Student: A 1/ε pole is an artefact of the regulator. How can it fix an exponent?

Lecturer: Through the power of momentum attached to it. Take
S = ∫dᵈr [½(∇φ)² + (g₀/4!)(φ²)²],
with N components, d = 4−ε, small ε > 0, g₀ > 0, dimensional regularisation and the mass tuned to criticality. S is dimensionless, so g₀ has dimension momentum^ε. The massless propagator is Γ(d/2−1)/(4π^(d/2) r^(d−2)). The Fourier transform of its cube, continued in d, is the sunset:
I(p) = p^(2d−6) Γ(d/2−1)³ Γ(3−d)/[(4π)^d Γ(3d/2−3)].
Its pole is −p²/[2ε(16π²)²].

The inverse correlator is Γ₂ = p² − (N+2)g₀²I/18. Since I/p² ∝ p^(−2ε)/ε, the derivative with respect to ln p cancels the 1/ε.

Student: And in renormalised form?

Lecturer: Set φ₀ = Z^(1/2)φ and g₀ = 16π²μ^ε u[1+O(u)]. Minimal subtraction gives
Z = 1 − (N+2)u²/(36ε).
At fixed g₀, μ du/dμ = −εu + O(u²), hence
η(u) = μ d ln Z/dμ = (N+2)u²/18.

Student: Then η depends on an arbitrary u.

Lecturer: The flow selects it. The one-loop bubble has pole 2/(16π²ε) and enters the four-point vertex as −(N+8)g₀²/6 times the bubble. Thus g₀ = 16π²μ^ε u[1+(N+8)u/(3ε)], and
μ du/dμ = −εu + bu², b = (N+8)/3.
The nonzero root is u* = 3ε/(N+8), so
η* = (N+2)ε²/[2(N+8)²] + O(ε³).

Student: Does that hold at every momentum?

Lecturer: No. For 0 < u < u*, setting μ = p gives
u(p) = u*/(1+y), y = (p/pₓ)^ε.
Matching to g₀ = 16π²p^ε u at large p gives pₓ^ε = (N+8)g₀/(48π²ε). To leading order in ε, the local exponent 2 − d ln Γ₂/d ln p is η*/(1+y)²:
• p ≪ pₓ: η*(1 − 2y)
• p ≫ pₓ: η*y⁻²(1 − 2/y)
It equals η*/2 at y = √2 − 1.

Student: And if ε → 0 first?

Lecturer: Fix u₀ = u(μ) and L = ln(μ/p) > 0. Then
u = u₀/(1+bu₀L) × [1 + εL(1+bu₀L/2)/(1+bu₀L) + O(ε²)].
The fraction multiplying εL lies between ½ and 1, so the logarithmic regime ends near L ~ 1/ε. For εL ≫ 1, u approaches u* with a correction proportional to e^(−εL).

Student: Why should N = 0 be anything but a formal limit?

Lecturer: By de Gennes's mapping, the N → 0 correlator sums over repulsive chains of all lengths. Near there η* = (ε²/64)(1+N/4); at large N it is (ε²/2N)(1−14/N). The maximum at N = 4 separates the two trends.

Student: Numbers, please.

Lecturer: Model dilute photoresist chains in solution as self-avoiding, with d = 3 and an assumed g₀ = 30 nm⁻¹. Continuing the truncated formulas to ε = 1 defines this model's values:
• η* = 0.0156
• pₓ = 0.507 nm⁻¹
• η*/2 is reached at p = 0.210 nm⁻¹
• at p = 0.05 nm⁻¹ the local exponent is 0.0129
• at p = 5 nm⁻¹ it is 1.32 × 10⁻⁴

Student: So the chain has two scaling regimes, and g₀ sets the border.

Lecturer: Yes: g₀ moves pₓ but drops out of η*.

The plot below shows the local exponent against p for g₀ = 3, 30 and 300 nm⁻¹, with N = 0 and the truncated formulas continued to d = 3. Each curve falls from the same η* at small p towards zero at large p. Raising g₀ only shifts the crossover to larger p, as the crossings with the η*/2 line show.

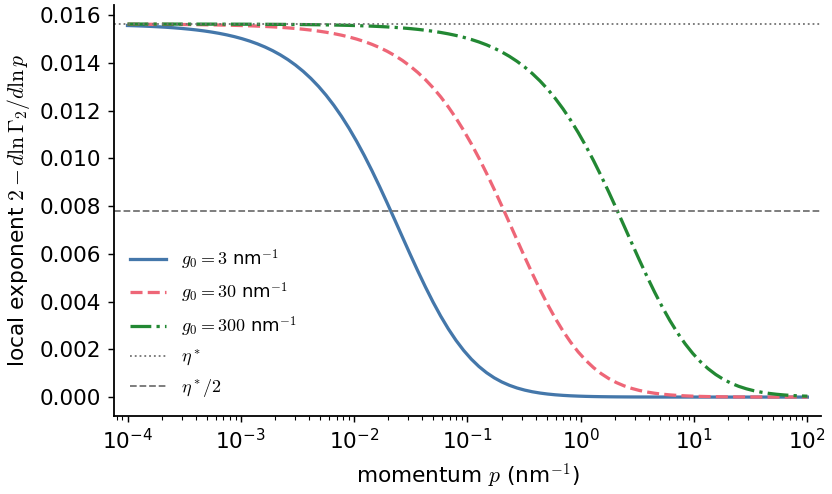

